# Deuterium fraction of Ge-H bonds after a mixed anneal

**Lecturer:** A SiGe interface carries Ge-H bonds and is annealed at 400 °C in a mixture of hydrogen and deuterium. We want the fraction of these bonds that end up as Ge-D. The premises are:

- The bonds and the gas reach full exchange equilibrium.
- The gas is ideal, and its molecules rotate classically as rigid rotors.
- All vibrations are harmonic.
- The bonding sites are identical and independent.
- H and D move in the same potential, and energies are counted from its minimum.

## Problem 1: From chemical potentials to a bond ratio

*Show that $[\mathrm{GeD}]/[\mathrm{GeH}]=K\sqrt{p_{\mathrm{D_2}}/p_{\mathrm{H_2}}}$, and express $K$ through partition functions.*

**Student:** Some Ge bonds will be empty. Doesn't their number enter?

**Lecturer:** Let the sum over states decide. A site is empty, holds H, or holds D. With the activities $\lambda_i=e^{\mu_i/k_BT}$ and the partition functions $q_{\mathrm H}$, $q_{\mathrm D}$ of a bonded atom, one site has

$$\Xi=1+\lambda_{\mathrm H}q_{\mathrm H}+\lambda_{\mathrm D}q_{\mathrm D}.$$

The mean occupation by species $i$ is $\lambda_i\,\partial\ln\Xi/\partial\lambda_i=\lambda_iq_i/\Xi$. In the ratio, $\Xi$ cancels, and the empty sites go with it:

$$\frac{[\mathrm{GeD}]}{[\mathrm{GeH}]}=\frac{\lambda_{\mathrm D}q_{\mathrm D}}{\lambda_{\mathrm H}q_{\mathrm H}}.$$

**Student:** The gas consists of molecules, yet you use activities of atoms.

**Lecturer:** Equilibrium links them. Since $\mathrm{H_2}\rightleftharpoons2\,\mathrm H$ gives $\mu_{\mathrm{H_2}}=2\mu_{\mathrm H}$, we have $\lambda_{\mathrm{H_2}}=\lambda_{\mathrm H}^2$. An ideal gas in volume $V$ with molecular partition function $Q$ contains $N=\lambda Q$ molecules, so $pV=Nk_BT$ gives

$$\lambda_{\mathrm H}^2=\frac{p_{\mathrm{H_2}}V}{k_BT\,Q_{\mathrm{H_2}}},\qquad \lambda_{\mathrm D}^2=\frac{p_{\mathrm{D_2}}V}{k_BT\,Q_{\mathrm{D_2}}}.$$

Divide the second equation by the first, take the root, and insert it in the bond ratio:

$$\boxed{\frac{[\mathrm{GeD}]}{[\mathrm{GeH}]}=K\sqrt{\frac{p_{\mathrm{D_2}}}{p_{\mathrm{H_2}}}},\qquad K=\frac{q_{\mathrm D}/q_{\mathrm H}}{\sqrt{Q_{\mathrm{D_2}}/Q_{\mathrm{H_2}}}}}$$

**Student:** So the square root comes from two atoms sharing one molecule. And the bond strength?

**Lecturer:** The depth of the Ge-H well multiplies $q_{\mathrm H}$ and $q_{\mathrm D}$ by the same factor, so it cancels. The depth of the molecular well cancels likewise in $Q_{\mathrm{D_2}}/Q_{\mathrm{H_2}}$.

## Problem 2: The bonded atom

*Hold the Ge atom and its lattice fixed. The bonded atom has one stretching mode and two equal bending modes. Find $q_{\mathrm D}/q_{\mathrm H}$.*

**Student:** I would keep the stretch and drop the bends. They are soft.

**Lecturer:** We keep all three and then look at their share. For a mode with wavenumber $\tilde\nu$, set $u=hc\tilde\nu/k_BT$. The sum over its levels is geometric:

$$\sum_{n=0}^{\infty}e^{-u(n+1/2)}=\frac{1}{2\sinh(u/2)}=\frac{G(u)}{u},\qquad G(u)=\frac{u/2}{\sinh(u/2)}.$$

Here $1/u$ is the classical value, and $G$ is the quantum correction, which tends to 1 as $u\to0$.

Replacing H by D leaves each force constant unchanged. Because $\tilde\nu\propto m^{-1/2}$, each $u$ becomes $u/r$ with

$$r=\sqrt{m_{\mathrm D}/m_{\mathrm H}}.$$

For the masses 1.008 amu and 2.014 amu, $r$ is 1.414. Each mode therefore contributes a classical factor $r$ and a quantum factor

$$F(u)=\frac{G(u/r)}{G(u)}=\frac{\sinh(u/2)}{r\,\sinh(u/2r)}.$$

With subscripts s for stretch and b for bend, and $u$ taken for the H isotope,

$$\frac{q_{\mathrm D}}{q_{\mathrm H}}=r^3f_{\mathrm{GeH}},\qquad f_{\mathrm{GeH}}=F(u_s)\,F(u_b)^2 .$$

The factor $f_{\mathrm{GeH}}$ is the reduced isotopic partition-function ratio: the heavy-to-light ratio with its classical mass factor removed. Nuclear spin adds a factor $g_{\mathrm D}/g_{\mathrm H}$, which Problem 3 cancels.

**Student:** And the share of the bends?

**Lecturer:** Take a model bond with an assumed stretch at 2000 cm⁻¹ and two assumed bends at 560 cm⁻¹. At 400 °C, which is 673.15 K, the stretch gives $F(u_s)$ = 1.37 and the two bends together give $F(u_b)^2$ = 1.06. Their product is $f_{\mathrm{GeH}}$ = 1.45. In the zero-point energy, the bends carry the fraction 0.359 of the total.

## Problem 3: The gas and the constant $K$

*Find $Q_{\mathrm{D_2}}/Q_{\mathrm{H_2}}$ and write $K$ in reduced ratios.*

**Student:** Now masses enter through translation, rotation and vibration. That looks messy.

**Lecturer:** They combine. Let a diatomic molecule have atomic masses $m_1,m_2$, total mass $M=m_1+m_2$ and reduced mass $\mu=m_1m_2/M$. At a given temperature and volume:

- Translation gives a factor proportional to $M^{3/2}$.
- Classical rotation gives a factor proportional to $\mu/\sigma$, since the bond length is common to the isotopes. The symmetry number $\sigma$ is 2 for equal nuclei and 1 for unequal ones.
- Vibration gives $G(u)/u$, and $1/u\propto\mu^{1/2}$.

The mass factors multiply to $(M\mu)^{3/2}=(m_1m_2)^{3/2}$, so with a constant $C$ common to all isotopes

$$Q=\frac{C}{\sigma}\,g_1g_2\,(m_1m_2)^{3/2}\,G(u),$$

where $g_1,g_2$ are the nuclear spin degeneracies. For $\mathrm{D_2}$ and $\mathrm{H_2}$ the symmetry numbers cancel. With $u_g$ for the vibration of $\mathrm{H_2}$,

$$\frac{Q_{\mathrm{D_2}}}{Q_{\mathrm{H_2}}}=\left(\frac{g_{\mathrm D}}{g_{\mathrm H}}\right)^2r^6F(u_g).$$

The square root is $(g_{\mathrm D}/g_{\mathrm H})\,r^3\sqrt{F(u_g)}$. The spin factor and $r^3$ cancel against the bonded atom:

$$\boxed{K=\frac{f_{\mathrm{GeH}}}{\sqrt{f_{\mathrm{H_2}}}}=\frac{F(u_s)\,F(u_b)^2}{\sqrt{F(u_g)}}}$$

**Student:** Then $K$ is entirely a quantum effect?

**Lecturer:** Within these premises, yes. When every $u$ tends to zero, every $F$ tends to 1, and so does $K$.

## Problem 4: Which side does deuterium prefer?

*Compare the zero-point energies, then find the sign of $\ln K$ in the hot and cold limits. Use an assumed wavenumber of 4400 cm⁻¹ for the model $\mathrm{H_2}$ molecule.*

**Student:** I can do this one without the formula. Replacing H by D lowers the zero-point energy. Whichever side loses more per atom attracts the deuterium.

**Lecturer:** Calculate the losses first.

**Student:** For the bond, the loss is $\tfrac12hc(\tilde\nu_s+2\tilde\nu_b)(1-1/r)$, or 56.6 meV. For the molecule, per atom, it is $\tfrac14hc\tilde\nu_g(1-1/r)$, or 39.9 meV. The bond loses more, so $K>1$.

**Lecturer:** That comparison leaves out entropy. Look at the cold limit, where $k_BT$ is small against every vibrational quantum, while the premise of classical rotation is retained. For large $u$,

$$F(u)\to\frac1r\,e^{u(1-1/r)/2}.$$

The bond supplies three factors $1/r$, and the root of the gas ratio removes half a factor. Hence

$$\ln K\to\frac{\Delta}{k_BT}-\frac52\ln r,$$

$$\Delta=\frac{hc}{2}\left(1-\frac1r\right)\left(\tilde\nu_s+2\tilde\nu_b-\frac{\tilde\nu_g}{2}\right).$$

Here $\Delta$ is the difference between your two losses, 16.7 meV.

**Student:** Where does the term with $\tfrac52$ come from?

**Lecturer:** From the gas. Translation favours $\mathrm{D_2}$ over $\mathrm{H_2}$ by $r^3$ and rotation by $r^2$. The square root turns $r^5$ into $r^{5/2}$ per atom. In this limit $K>1$ requires $\Delta>\tfrac52k_BT\ln r$, so a positive $\Delta$ alone does not suffice at a given temperature.

**Student:** But on heating, $K$ tends to one. Surely it comes down from above?

**Lecturer:** Expand $\sinh x=x(1+x^2/6+\dots)$ for small $u$:

$$\ln F(u)=\frac{u^2}{24}\left(1-\frac1{r^2}\right)+O(u^4).$$

Therefore

$$\ln K=\frac{1}{24}\left(1-\frac1{r^2}\right)\left(u_s^2+2u_b^2-\frac{u_g^2}{2}\right)+O(u^4).$$

The cold limit compares sums of wavenumbers, while the hot limit compares sums of their squares. The square gives more weight to the stiff molecular vibration. For the model, $\tilde\nu_s^2+2\tilde\nu_b^2$ is 0.239 in units of $\tilde\nu_g^2$, which is below one half. So $K$ approaches one from below.

**Student:** Then $\ln K$ must change sign somewhere.

**Lecturer:** The full formula gives a sign change at 274 K. The anneal is hotter than this, and at its temperature

$K$ = 0.868.

Deuterium prefers the gas there, although the bond loses more zero-point energy.

The zero-point term $\Delta/k_BT$ alone stays positive, whereas the full $\ln K$ changes sign at 274 K. Both are plotted against temperature for the model wavenumbers of 2000 cm⁻¹ for the stretch, 560 cm⁻¹ for each bend and 4400 cm⁻¹ for the molecule. Beyond the sign change, the full curve passes through a shallow minimum and then rises towards zero from below.

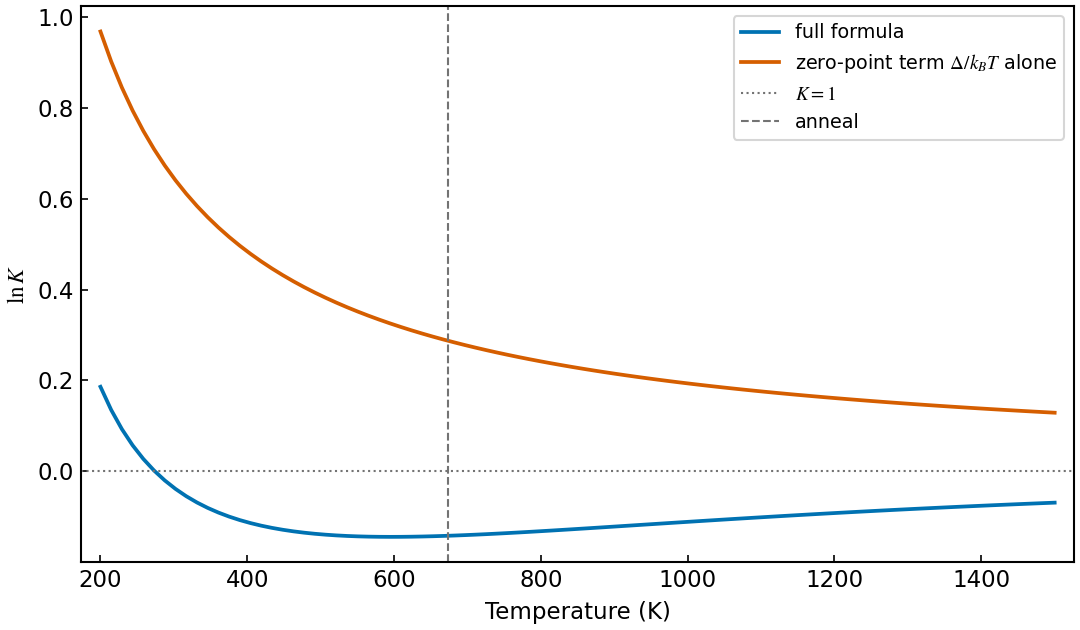

## Problem 5: From the feed to the partial pressures

*The gas is fed as $\mathrm{H_2}$ and $\mathrm{D_2}$ with a deuterium atom fraction $x$. Find $s=\sqrt{p_{\mathrm{D_2}}/p_{\mathrm{H_2}}}$ at equilibrium. The gas holds so many atoms that uptake by the interface leaves $x$ unchanged.*

**Student:** Nothing to find. The feed pressures are known, so $s=\sqrt{x/(1-x)}$.

**Lecturer:** What about HD?

**Student:** None was fed.

**Lecturer:** Full equilibrium requires $\mu_{\mathrm{HD}}=\mu_{\mathrm H}+\mu_{\mathrm D}$, and this fixes a nonzero pressure of HD. For $\mathrm{H_2}+\mathrm{D_2}\rightleftharpoons2\,\mathrm{HD}$,

$$K_{\mathrm{HD}}=\frac{p_{\mathrm{HD}}^2}{p_{\mathrm{H_2}}p_{\mathrm{D_2}}}=\frac{Q_{\mathrm{HD}}^2}{Q_{\mathrm{H_2}}Q_{\mathrm{D_2}}}.$$

Insert $Q$ from Problem 3. The spin and mass factors cancel, and the symmetry numbers leave a factor 4:

$$K_{\mathrm{HD}}=4\,\frac{G(u_{\mathrm{HD}})^2}{G(u_g)\,G(u_g/r)},\qquad u_{\mathrm{HD}}=u_g\sqrt{\frac{m_{\mathrm H}+m_{\mathrm D}}{2m_{\mathrm D}}}.$$

The root in $u_{\mathrm{HD}}$ is that of the ratio of reduced masses, $\mathrm{H_2}$ to HD.

**Student:** Then I need conservation of atoms to replace my feed pressures.

**Lecturer:** Yes. Write $\kappa=\sqrt{K_{\mathrm{HD}}}$ and $\rho=x/(1-x)$. In units of $p_{\mathrm{H_2}}$, the pressures of $\mathrm{H_2}$, HD and $\mathrm{D_2}$ are $1$, $\kappa s$ and $s^2$. The ratio of D to H atoms in the gas is

$$\rho=\frac{2s^2+\kappa s}{2+\kappa s},$$

which rearranges to $2s^2+\kappa(1-\rho)s-2\rho=0$. The product of the two roots is $-\rho$, so one root is positive:

$$\boxed{s=\frac{-\kappa(1-\rho)+\sqrt{\kappa^2(1-\rho)^2+16\rho}}{4}}$$

**Student:** Is there a simple case to check?

**Lecturer:** In the classical limit $\kappa=2$. The root becomes $2(1+\rho)$, and $s=\rho$. The square root of the pressure ratio then equals the atom ratio itself, not its square root.

## Problem 6: The SiGe interface at the anneal temperature

*Apply the results to the model Ge-H bonds at 400 °C for a feed with $x$ = 0.3. Then find the feed needed for a Ge-D fraction of 0.9.*

**Student:** I start with the gas. The exchange constant is $K_{\mathrm{HD}}$ = 3.77. The atom ratio is $\rho$ = 0.429, and the quadratic gives $s$ = 0.434.

**Lecturer:** Now the interface.

**Student:** With $R=[\mathrm{GeD}]/[\mathrm{GeH}]=Ks$, the deuterium fraction of the occupied bonds is

$$\theta=\frac{R}{1+R}=\frac{Ks}{1+Ks}.$$

| Quantity | Model value |
|---|---|
| $f_{\mathrm{GeH}}$ | 1.45 |
| $\sqrt{f_{\mathrm{H_2}}}$ | 1.67 |
| $K$ | 0.868 |
| $s=\sqrt{p_{\mathrm{D_2}}/p_{\mathrm{H_2}}}$ | 0.434 |
| $R=[\mathrm{GeD}]/[\mathrm{GeH}]$ | 0.376 |
| $\theta$ | **0.273** |

**Lecturer:** And with your feed pressures from Problem 5?

**Student:** I would have found 0.362. That is above the deuterium fraction of the feed, while the equilibrium value is below it. So forgetting HD reverses the conclusion.

**Lecturer:** Now invert the calculation for the target.

**Student:** A fraction $\theta$ needs $s=\theta/[K(1-\theta)]$, here 10.4. The atom balance then gives $\rho$ directly, without solving the quadratic:

$$x=\frac{\rho}{1+\rho},\qquad \rho=\frac{2s^2+\kappa s}{2+\kappa s}.$$

The feed must have $x$ = 0.914, which is richer in deuterium than the bonds it produces.

**Student:** One last objection. You assumed the wavenumbers. Perhaps a stiffer bond would put $K$ above one.

**Lecturer:** Test it. Multiply all three Ge-H wavenumbers by an assumed factor of 1.1 and keep the molecule unchanged. Then $K$ becomes 0.927. It rises, because $F$ grows with $u$, but it stays below one. The values of $K$ and $\theta$ belong to this model bond; the relation they illustrate is

$$\boxed{\theta=\frac{Ks}{1+Ks},\qquad K=\frac{f_{\mathrm{GeH}}}{\sqrt{f_{\mathrm{H_2}}}},\qquad s=\sqrt{\frac{p_{\mathrm{D_2}}}{p_{\mathrm{H_2}}}}}$$

with the partial pressures taken at exchange equilibrium.